PURGE TIME OF A BLIND FEATURE

Conventions. A straight pore of uniform cross-section A has its mouth at z = 0 and its closed end at z = L. n(z,t) is the number density of the gas to be purged, averaged over the cross-section. D is its constant diffusion coefficient. Purging starts at t = 0 from the uniform density n₀. The walls neither take up nor release gas, and the purge stream holds n = 0 at the mouth for t > 0. F(t) is the number of molecules left in the pore divided by the number at t = 0.

**Problem 1. Equation and boundary conditions**

State the problem that n(z,t) obeys.

Solution. Fick's law gives the flux J = −D ∂n/∂z, positive into the pore. Between z and z + dz the number of molecules changes through the two end faces alone, so ∂n/∂t = −∂J/∂z. Hence

∂n/∂t = D ∂²n/∂z², 0 < z < L.

No gas crosses the closed end, so J(L,t) = 0. The conditions are

n(0,t) = 0, ∂n/∂z = 0 at z = L, n(z,0) = n₀.

**Problem 2. Decay modes**

Find the solutions of the form X(z)T(t), and the slowest decay time.

Solution. Separation gives X″ = −λX and T′ = −λDT, with X(0) = 0 and X′(L) = 0. Multiply the first equation by X and integrate by parts. The boundary term XX′ vanishes at both ends, which leaves

λ ∫₀ᴸ X² dz = ∫₀ᴸ X′² dz.

The right side is positive, since X′ = 0 throughout would force X = 0. So λ = κ² > 0. The condition at the mouth selects X = sin κz, and the closed end requires cos κL = 0:

κₖ = (2k+1)π/(2L), k = 0, 1, 2, …

Mode k decays as exp(−Dκₖ²t). The slowest mode, k = 0, has the decay time

t₀ = 1/(Dκ₀²) = 4L²/(π²D).

Mode k decays (2k+1)² times faster. The slowest mode is a quarter wave: zero at the mouth, maximal at the closed end.

**Problem 3. Amplitudes**

Expand the uniform initial density in these modes.

Solution. Let Xₖ = sin κₖz. From the mode equation,

(κⱼ² − κₖ²) ∫₀ᴸ XⱼXₖ dz = [XⱼXₖ′ − XₖXⱼ′]₀ᴸ = 0,

so different modes are orthogonal. For equal indices ∫₀ᴸ Xₖ² dz = L/2. By the Sturm–Liouville theorem the modes are complete in the mean-square sense. The amplitudes of n₀ are therefore

aₖ = (2n₀/L) ∫₀ᴸ sin κₖz dz = 2n₀/(Lκₖ) = 4n₀/[(2k+1)π],

where cos κₖL = 0 was used. The density is

n(z,t) = Σₖ aₖ sin(κₖz) exp[−(2k+1)² t/t₀].

**Problem 4. Residual fraction**

Find F(t) and check its initial value.

Solution. Average the density over the depth. Each sine integrates to 1/κₖ, so term k has the weight aₖ/(n₀Lκₖ) = 2/(L²κₖ²):

F(t) = Σₖ {8/[(2k+1)²π²]} exp[−(2k+1)² t/t₀].

Since Σₖ 1/(2k+1)² = π²/8, F(0) = 1. The slowest mode carries the fraction 8/π² = 0.811 of the initial gas. The faster modes carry the rest.

**Problem 5. Late decay and purge time**

Derive the late form of F, invert it for a target fraction f, and bound the error in the time.

Solution. Put q = exp(−t/t₀) < 1. The terms with k ≥ 1 each contain q to the power 9 or higher. Their sum R therefore obeys

0 < R ≤ q⁹ (1 − 8/π²).

Relative to the first term, (8/π²)q, this is at most (π²/8 − 1)q⁸, which tends to zero as t grows. The late residual fraction is thus

F(t) ≈ (8/π²) exp[−π²Dt/(4L²)].

Setting this equal to f, with 0 < f < 8/π², gives the purge time

t₁ = [4L²/(π²D)] ln[8/(π²f)].

Error. At t₁ one has q = π²f/8, so the full series gives F(t₁) = f(1 + ε) with

0 < ε ≤ (π²/8 − 1)(π²f/8)⁸.

The true time to reach f is therefore later than t₁. Every term of F falls at least as fast as exp(−t/t₀), so F(t₁ + s) ≤ f(1 + ε) exp(−s/t₀). The delay s is at most t₀ ln(1 + ε), which is less than εt₀.

The time t, in units of t₀ and on a logarithmic scale, is varied to compare F(t) from the full series with its slowest mode alone; in these units the curves hold for any L and D. At early times the single mode lies below the full series, because it leaves out the gas carried by the faster modes. The two curves merge before t reaches t₀.

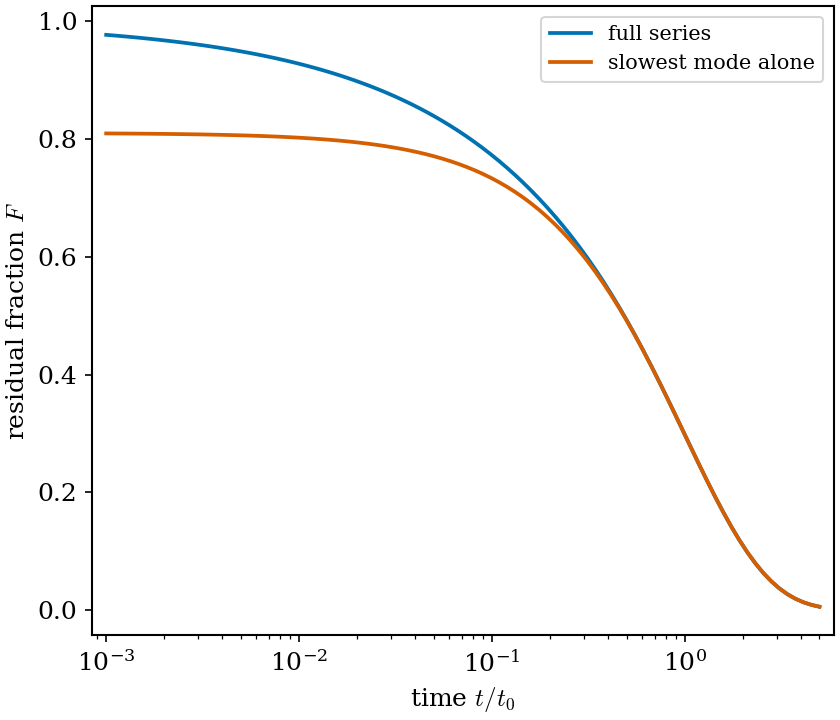

Two consequences:
- Each further factor of ten in cleanliness costs the same extra time, t₀ ln 10.
- Replacing the prefactor 8/π² by 1 would lengthen the calculated time by t₀ ln(π²/8).

**Problem 6. D when molecules hit walls alone**

The pore is a circular cylinder of diameter d, with L ≫ d. Molecules of mass m collide with the wall and not with each other or with the purge gas. After each hit they leave at once, by the cosine law and with speeds set by the wall temperature T. Find D.

Solution. The axial position performs a random walk with independent steps s of zero mean. Over times long compared with the mean flight time ⟨t_f⟩ its variance grows as 2Dt, so

D = ⟨s²⟩/(2⟨t_f⟩).

Let β be the angle between the flight and the cylinder axis, and ψ the angle between the flight's projection on the cross-section and the inward normal. The flight has length ℓ = d cos ψ/sin β and axial step s = ℓ cos β. The cosine law gives the probability

(1/π) sin β cos ψ · sin β dβ dψ, 0 < β < π, −π/2 < ψ < π/2.

The two averages are

⟨ℓ⟩ = (d/π) ∫cos²ψ dψ ∫sin β dβ = (d/π)(π/2)(2) = d,

⟨s²⟩ = (d²/π) ∫cos³ψ dψ ∫cos²β dβ = (d²/π)(4/3)(π/2) = 2d²/3.

Molecules leave the wall with the Maxwell speed distribution weighted by the speed v. In that distribution ⟨1/v⟩ = 1/v̄, where v̄ = √[8k_BT/(πm)] is the ordinary Maxwell mean speed. Speed and direction are independent, so ⟨t_f⟩ = d/v̄. Hence

D = d v̄/3,

which is Knudsen's diffusion coefficient for a long cylinder.

**Problem 7. Water leaving a through-silicon via**

A blind cylindrical via is 100 µm deep and 5 µm wide, at 450 K. After the water pulse it holds unreacted water vapour of uniform density, with molecular mass 18.015 amu. Treat the water as non-adsorbing and use the premises above. How long must the purge last to leave a fraction 0.001 of the vapour in the via?

Solution.

Step 1, transport. The mean speed is v̄ = 727 m/s. With D = d v̄/3 this gives D = 12.1 cm²/s.

Step 2, slowest decay time. t₀ = 4L²/(π²D) = 3.34 µs.

Step 3, target. The logarithm is ln[8/(π²f)] = 6.70. The purge time is

t₁ = t₀ ln[8/(π²f)] = **22.4 µs**.

Step 4, error of the one-term formula. The bound of Problem 5 gives ε ≤ 1.3 × 10⁻²⁴. The true time of the diffusion model exceeds t₁ by less than this multiple of t₀.

Step 5, a cleaner via. A residual fraction ten times smaller requires a further t₀ ln 10 = 7.70 µs.

Step 6, scaling. Inserting D = d v̄/3 gives

t₁ = [12L²/(π²d v̄)] ln[8/(π²f)].

At fixed temperature and target, doubling the depth alone multiplies the purge time by 4. Doubling depth and diameter together multiplies it by 2, although the aspect ratio L/d is unchanged. Aspect ratio alone therefore does not fix the purge time.

The calculated time is the diffusion time of vapour inside the via, counted from the moment when the density at the mouth has become zero.